A self-consistent calculation corrects its trial density again and again. Each wave-like error has a *mixing eigenvalue* $\lambda$: a step with mixing fraction $\alpha$ multiplies the error by $1-\alpha\lambda$. One $\alpha$ must serve all waves, and the short ones have $\lambda\approx1$ in all four cases below.

The metal is jellium, a uniform electron gas without exchange and correlation. The insulator is a simple model with a fixed long-wave dielectric constant $\varepsilon_0$ and no local fields. "Plain" mixing uses the correction as it comes; "Kerker" mixing first weakens its long waves by the factor $q^2/(q^2+k_0^2)$, with $q$ the wave number and $k_0=1.1$ bohr$^{-1}$.

**Match curves A–D in panel (b) to the four labelled lines in panel (a).** The errors are small, and $\alpha$ is constant during each run, chosen to suit the case.

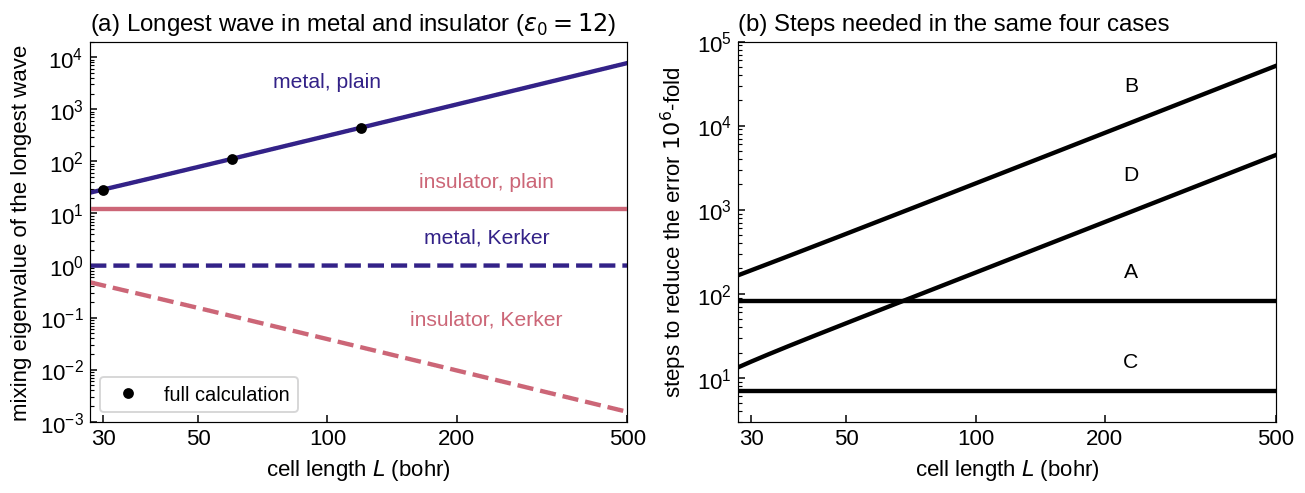

**Line of reasoning**

Start with the slopes. Two lines in (a) are level, and two curves in (b) are level. The other two curves in (b) both climb, although one of the sloping lines in (a) falls. So the step count can't follow the height of the line. It follows the line's distance from $10^0$, where the short waves sit, in either direction.

If $\lambda$ is far above 1, $\alpha$ must be small to keep the long wave stable, and the short waves creep. If $\lambda$ is far below 1, the short waves limit $\alpha$, and the long wave creep is the bottleneck. With $\kappa$ the ratio of the largest to the smallest eigenvalue, a large $\kappa$ costs

$$N\approx\frac{\kappa}{2}\ln 10^6\approx 7\kappa$$

steps.

Now rank the distances at $L=100$ bohr. The rising line is about 300 times above 1; the falling one is about 25 times below. The rising line therefore belongs to the upper climbing curve. Of the level lines, the one at 12 needs roughly $7\times12=84$ steps. The one at 1 leaves only shorter waves, whose eigenvalues stray a little from 1, to be dealt with.

**Answer:** A is insulator, plain; B is metal, plain; C is metal, Kerker; D is insulator, Kerker.

As a check, find the length at which A and D cross, then go to that length in (a). The two salmon lines there lie equally far from $10^0$, one above and one below.

**Use it on a new case**

Another insulator has $\varepsilon_0=6$, and its cell is 50 bohr long. Should you switch the Kerker factor on?

Plain mixing has $\kappa=\varepsilon_0$, so halving $\varepsilon_0$ halves the reading of A. With Kerker, the long wave has $\lambda\propto\varepsilon_0/L^2$ in long cells, so halving $\varepsilon_0$ doubles the reading of D. Take both readings at 50 bohr and apply these factors: about 40 steps plain, about 90 with Kerker. Leave it off, though for $\varepsilon_0=12$ the same cell favours switching it on. The crossing has moved to about half its former length, because it scales as $L\propto\varepsilon_0$.